\textbf{Student:} At a fixed number of identical particles, the occupations of the levels are tied together by their sum. How can the partition function on an equally spaced ladder still have a closed form? I want to see every premise.

\textbf{Lecturer:} Take $M$ orbitals labelled $j=0,1,\dots,M-1$, with energies $j\epsilon$ and $\epsilon>0$. There is one orbital per level, so we describe a single spin component for now. The particles do not interact, their number $N$ is fixed, and they are in equilibrium at a temperature $T>0$. We write
\begin{equation}
\beta=\frac{1}{k_BT},\qquad x=\beta\epsilon,\qquad q=e^{-x},\qquad 0<q<1 .
\end{equation}
The creation and annihilation operators obey
\begin{equation}\label{eq:algebra}
a_ia_j^\dagger-\sigma a_j^\dagger a_i=\delta_{ij},\qquad a_ia_j-\sigma a_ja_i=0,
\end{equation}
with $\sigma=+1$ for bosons and $\sigma=-1$ for fermions. Fock space is spanned by products of creation operators acting on a normalised vacuum $|0\rangle$, for which $a_j|0\rangle=0$. The Hamiltonian is
\begin{equation}
H=\epsilon\sum_{j=0}^{M-1}j\,\hat n_j,\qquad \hat n_j=a_j^\dagger a_j .
\end{equation}

\textbf{Student:} That is the same Hamiltonian for both kinds of particle. Where does the sign $\sigma$ enter the counting?

\textbf{Lecturer:} It fixes the allowed occupations. The first relation in \eqref{eq:algebra} gives
\begin{equation}
[\hat n_i,a_j^\dagger]=\delta_{ij}a_i^\dagger+\bigl(\sigma a_i^\dagger a_j^\dagger-a_j^\dagger a_i^\dagger\bigr)a_i=\delta_{ij}a_j^\dagger ,
\end{equation}
because the bracket vanishes by the adjoint of the second relation. Each $a_j^\dagger$ therefore raises $\hat n_j$ by one and leaves the other occupations alone, so
\begin{equation}
(a_0^\dagger)^{n_0}(a_1^\dagger)^{n_1}\cdots(a_{M-1}^\dagger)^{n_{M-1}}|0\rangle
\end{equation}
has the occupations $n_j$ and the energy $\epsilon\sum_j jn_j$. For bosons its squared norm is $\prod_j n_j!$, and every $n_j=0,1,2,\dots$ is allowed. For fermions \eqref{eq:algebra} gives $(a_j^\dagger)^2=0$, so $n_j$ is $0$ or $1$. Reordering the operators changes at most a sign, and different occupation lists give orthogonal states. Each list thus counts once, and the trace of $e^{-\beta H}$ over the $N$-particle states is
\begin{equation}\label{eq:ZN}
Z_N=\sum_{n_0+\dots+n_{M-1}=N}q^{\sum_j jn_j},\qquad Z_0=1 .
\end{equation}

\textbf{Student:} The constraint is still there, under the summation sign.

\textbf{Lecturer:} Multiply by $z^N$ and sum over $N$. Each orbital now contributes its own factor $\sum_{n_j}(zq^j)^{n_j}$, which is a geometric series for bosons and has two terms for fermions. The generating function $\Xi(z)=\sum_N Z_Nz^N$ is
\begin{equation}\label{eq:Xi}
\Xi_B(z)=\prod_{j=0}^{M-1}\frac{1}{1-zq^j},\qquad
\Xi_F(z)=\prod_{j=0}^{M-1}\bigl(1+zq^j\bigr).
\end{equation}

\textbf{Student:} You have switched to the grand canonical ensemble. I asked about fixed $N$.

\textbf{Lecturer:} We recover fixed $N$ by taking the coefficient of $z^N$. For $|z|<1$ each of the finitely many geometric series converges absolutely, so their product may be sorted by powers of $z$, and $\Xi_F$ is a polynomial. The coefficients of a convergent power series are unique, so they are the sums \eqref{eq:ZN}.

To find them, use the equal spacing. Replacing $z$ by $qz$ turns the factor of level $j$ into that of level $j+1$. The product loses its factor with $j=0$ and gains one with $j=M$, which means
\begin{equation}\label{eq:shiftB}
(1-z)\,\Xi_B(z)=(1-zq^M)\,\Xi_B(qz),
\end{equation}
\begin{equation}\label{eq:shiftF}
(1+zq^M)\,\Xi_F(z)=(1+z)\,\Xi_F(qz).
\end{equation}

\textbf{Student:} Each equation has the unknown function on both sides. How does that help?

\textbf{Lecturer:} The coefficient of $z^N$ in $\Xi(qz)$ is $q^NZ_N$, so each equation links two neighbouring particle numbers. For $N\ge1$, the coefficient of $z^N$ in \eqref{eq:shiftB} reads
\begin{equation}
Z_N^B-Z_{N-1}^B=q^NZ_N^B-q^{M+N-1}Z_{N-1}^B ,
\end{equation}
and that in \eqref{eq:shiftF} reads
\begin{equation}
Z_N^F+q^MZ_{N-1}^F=q^NZ_N^F+q^{N-1}Z_{N-1}^F .
\end{equation}
Since $q<1$, we may divide by $1-q^N$:
\begin{equation}\label{eq:rec}
Z_N^B=\frac{1-q^{M+N-1}}{1-q^N}\,Z_{N-1}^B,\qquad
Z_N^F=q^{N-1}\,\frac{1-q^{M-N+1}}{1-q^N}\,Z_{N-1}^F .
\end{equation}
The fermion factor vanishes at $N=M+1$, so $Z_N^F=0$ for $N>M$. From here on take $N\le M$ for fermions.

Iterate \eqref{eq:rec} from $Z_0=1$. The boson numerators run from $1-q^M$ up to $1-q^{M+N-1}$. The fermion numerators run from $1-q^M$ down to $1-q^{M-N+1}$, and the prefactors collect the exponent $0+1+\dots+(N-1)=N(N-1)/2$. Both products have the form of the Gaussian binomial coefficient, defined for integers $L,N\ge0$ by
\begin{equation}\label{eq:gauss}
\binom{L+N}{N}_q=\prod_{k=1}^{N}\frac{1-q^{L+k}}{1-q^k}=\frac{(q)_{L+N}}{(q)_L\,(q)_N},
\qquad (q)_r=\prod_{k=1}^{r}(1-q^k),
\end{equation}
where an empty product equals $1$. With $L=M-1$ for bosons and $L=M-N$ for fermions, the result is
\begin{equation}\label{eq:main}
\boxed{\;Z_N^B=\binom{N+M-1}{N}_q,\qquad Z_N^F=q^{N(N-1)/2}\binom{M}{N}_q\;}
\end{equation}

\textbf{Student:} I distrust that. Finitely many states must give a polynomial in $q$, and you have written a quotient.

\textbf{Lecturer:} The boson sum \eqref{eq:ZN} on $L+1$ levels is a polynomial, and we have shown that it equals the quotient \eqref{eq:gauss} for all $0<q<1$. The denominator therefore divides the numerator. Setting $q=0$ in \eqref{eq:gauss} shows that the constant term is $1$, so each system has a single ground state, with energy
\begin{equation}
E_0^B=0,\qquad E_0^F=\tfrac12N(N-1)\,\epsilon .
\end{equation}
Both formulas in \eqref{eq:main} then say
\begin{equation}\label{eq:G}
e^{\beta E_0}Z_N=G_{N,L}(q)\equiv\binom{L+N}{N}_q=\sum_{m\ge0}g(m)\,q^m ,
\end{equation}
where $g(m)$ is the number of states with excitation energy $m\epsilon$. As $q\to1$, the $k$th factor in \eqref{eq:gauss} tends to $(L+k)/k$. The total numbers of states are thus the ordinary binomial coefficients $\binom{N+M-1}{N}$ and $\binom{M}{N}$.

\textbf{Student:} So fermions on $M$ levels have the same $g(m)$ as bosons on $M-N+1$ levels, since both have $L=M-N$. If that is so, you should be able to pair off the states.

\textbf{Lecturer:} List the occupied fermion levels in increasing order, $0\le j_1<\dots<j_N\le M-1$, and define
\begin{equation}\label{eq:map}
\lambda_i=j_i-(i-1).
\end{equation}
Then $\lambda_{i+1}-\lambda_i=j_{i+1}-j_i-1\ge0$, so that
\begin{equation}
0\le\lambda_1\le\dots\le\lambda_N\le M-N .
\end{equation}
This list, with repetitions allowed, specifies one state of $N$ bosons on $M-N+1$ levels. Adding $i-1$ to $\lambda_i$ reverses the map, so it is one-to-one and onto. The energies are related by
\begin{equation}
\epsilon\sum_{i=1}^Nj_i=E_0^F+\epsilon\sum_{i=1}^N\lambda_i ,
\end{equation}
so paired states have the same excitation energy.

For two fermions on four levels, the lists $(0,1)$, $(0,2)$, $(0,3)$, $(1,2)$, $(1,3)$, $(2,3)$ become the boson lists $(0,0)$, $(0,1)$, $(0,2)$, $(1,1)$, $(1,2)$, $(2,2)$. Summing their weights gives
\begin{equation}
Z_2^F=q\,(1+q+2q^2+q^3+q^4)=q\,\frac{(1-q^3)(1-q^4)}{(1-q)(1-q^2)},
\end{equation}
in agreement with \eqref{eq:main}.

\textbf{Student:} But you changed the length of the ladder. On the same ladder, are the spectra equal or not?

\textbf{Lecturer:} For finite $M$ and $N\ge2$ they differ. The highest excitation has every $\lambda_i=L$ and hence the energy $NL\epsilon$, which is $N(M-1)\epsilon$ for bosons and $N(M-N)\epsilon$ for fermions.

Now let $M\to\infty$ at fixed $N$ and $q$, so that $L\to\infty$ for both. Split \eqref{eq:gauss} as
\begin{equation}\label{eq:split}
G_{N,L}=P_N\prod_{k=1}^N\bigl(1-q^{L+k}\bigr),\qquad P_N=\prod_{k=1}^N\frac{1}{1-q^k}.
\end{equation}
For numbers $u_k$ between $0$ and $1$, induction on the number of factors gives $\prod_k(1-u_k)\ge1-\sum_ku_k$. Taking $u_k=q^{L+k}$ and extending the geometric sum to infinity yields
\begin{equation}\label{eq:bound}
0\le1-\frac{G_{N,L}}{P_N}\le\frac{q^{L+1}}{1-q}.
\end{equation}
The right side tends to zero, and therefore
\begin{equation}\label{eq:limit}
\lim_{M\to\infty}Z_N^B=\lim_{M\to\infty}q^{-N(N-1)/2}Z_N^F=\prod_{k=1}^N\frac{1}{1-q^k}.
\end{equation}
The two partition functions differ by the factor $e^{-\beta E_0^F}$, which comes from the fermion ground state.

\textbf{Student:} That is a limit of functions. I want the degeneracies to agree, level by level.

\textbf{Lecturer:} For $N\ge1$, the product multiplying $P_N$ in \eqref{eq:split} starts as $1-q^{L+1}$, followed by higher powers. Hence $g(m)$ equals the coefficient of $q^m$ in $P_N$ for every $m\le L$. Any given $m$ meets this condition for both kinds of particle once $M\ge N+m$. Expanding each factor of $P_N$ as a geometric series shows that this coefficient is the number of solutions of
\begin{equation}
m=r_1+2r_2+\dots+Nr_N
\end{equation}
in non-negative integers $r_k$. On the infinite ladder the excitation spectra thus coincide, degeneracies included.

\textbf{Student:} The map \eqref{eq:map} would pair off states on any ladder. Do you need equal spacing at all?

\textbf{Lecturer:} We need it for the map to preserve the excitation energy. With general levels $e_0<e_1<e_2<\dots$, the lowest excitation of two bosons costs $e_1-e_0$, while that of two fermions costs $e_2-e_1$. These differ unless the first two spacings are equal.

\textbf{Student:} Then on the infinite equally spaced ladder the heat capacities must agree too, in spite of the exclusion principle.

\textbf{Lecturer:} They do. From \eqref{eq:gauss} and \eqref{eq:G},
\begin{equation}
\ln Z_N=-\beta E_0+\sum_{k=1}^N\Bigl[\ln\bigl(1-e^{-(L+k)x}\bigr)-\ln\bigl(1-e^{-kx}\bigr)\Bigr].
\end{equation}
The mean energy $U=-\partial\ln Z_N/\partial\beta$ is then given by
\begin{equation}\label{eq:U}
\frac{U-E_0}{\epsilon}=\sum_{k=1}^N\left[\frac{k}{e^{kx}-1}-\frac{L+k}{e^{(L+k)x}-1}\right].
\end{equation}
Differentiating at fixed $\epsilon$, $N$ and $M$, with $dx/dT=-x/T$, gives the heat capacity $C=\partial U/\partial T$:
\begin{equation}\label{eq:C}
\frac{C}{k_B}=\sum_{k=1}^N\bigl[f(kx)-f\bigl((L+k)x\bigr)\bigr],\qquad f(y)=\frac{y^2e^y}{(e^y-1)^2}.
\end{equation}
The ground-state energy has dropped out of $C$, and the statistics enters through $L$. As $L\to\infty$, the subtracted terms in \eqref{eq:U} and \eqref{eq:C} vanish, leaving the same $U-E_0$ and the same $C$ for bosons and fermions.

\textbf{Student:} Now apply it to an aluminium nanograin. Electrons have spin, so each level holds two of them, against your first premise.

\textbf{Lecturer:} We model the grain by two copies of the ladder, one for each spin direction, with no interaction, no pairing and no spin-dependent energy. Let $2n$ electrons occupy $M=2n$ levels. The grain exchanges energy and spin with its surroundings, but keeps its electrons. A state with $n+s$ electrons of spin up and $n-s$ of spin down is a pair of occupation lists whose energies add, so the sector with spin projection $s\hbar$ contributes $Z_{n+s}^FZ_{n-s}^F$. The ground-state exponents in \eqref{eq:main} add up to
\begin{equation}
\tfrac12(n+s)(n+s-1)+\tfrac12(n-s)(n-s-1)=n(n-1)+s^2 .
\end{equation}
The two Gaussian binomials are equal, because \eqref{eq:gauss} is symmetric in $L$ and $N$. Summing over the sectors gives
\begin{equation}\label{eq:grain}
Z_{\mathrm{grain}}=q^{n(n-1)}\,W,\qquad W=\sum_{s=-n}^{n}q^{s^2}\left[\binom{2n}{n+s}_q\right]^2 .
\end{equation}
The single ground state lies in the sector $s=0$ and has the probability $1/W$. That whole sector has the probability $G_{n,n}^2/W$.

\textbf{Student:} Give me numbers. How far is such a finite ladder from the infinite one?

\textbf{Lecturer:} Assume a spacing $\epsilon=1$ meV and $M=20$ levels at half filling, so that $n=10$. These are assumed parameters, and the results belong to the model rather than to aluminium as a material. At $T=20$ K we have $x=0.580$ and $q=0.560$. For one spin component in the sector $s=0$, and for the same number $N=10$ of bosons, equations \eqref{eq:gauss}, \eqref{eq:U} and \eqref{eq:C} give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
System & $e^{\beta E_0}Z_N$ & $(U-E_0)/\epsilon$ & $C/k_B$\\
\hline
Fermions, $M=20$ & 5.01298 & 3.9718 & 4.774\\
Bosons, $M=11$ & 5.01298 & 3.9718 & 4.774\\
Bosons, $M=20$ & 5.03212 & 4.0183 & 4.968\\
Either kind, $M\to\infty$ & 5.03223 & 4.0188 & 4.971\\
\hline
\end{tabular}
\end{center}

The first two rows agree because they share the same $L$. The third row lies closer to the infinite ladder because its $L$ is larger. The fermion value of $G_{N,L}$ falls short of $P_N$ by 0.382\%, within the bound of 0.384\% from \eqref{eq:bound}.

Equation \eqref{eq:C} extends the comparison to other temperatures, and the figure shows $C/k_B$ for $N=10$ particles of one spin component with $\epsilon=1$ meV, on $M=20$ levels and on the infinite ladder. At low temperature the subtracted terms are negligible and the three curves coincide. On heating, the fermions leave the common curve first because their $L$ is smaller, and both finite ladders pass through a maximum and fall towards zero, while on the infinite ladder $C$ approaches $Nk_B$.

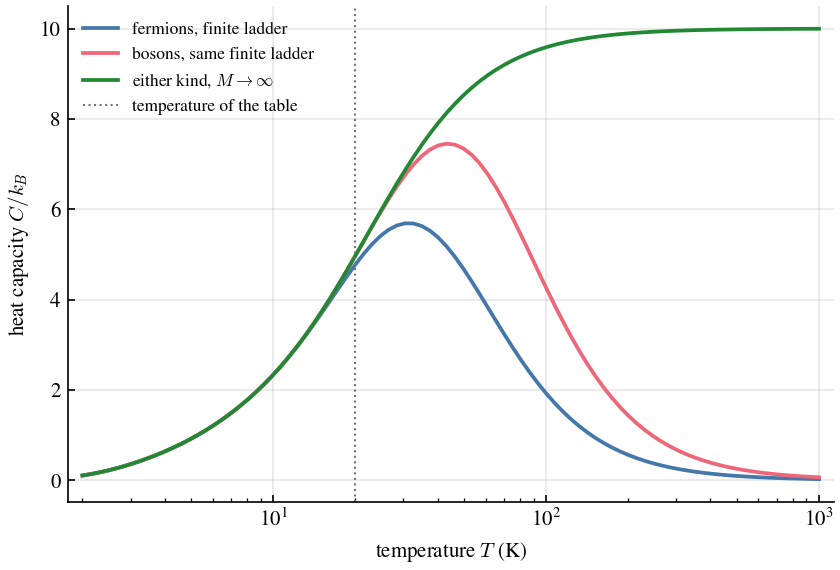

With both spin directions and all sectors included, \eqref{eq:grain} gives $W=58.3$. The model grain has zero spin projection with probability 0.431, and it is in its ground state with probability 0.0171.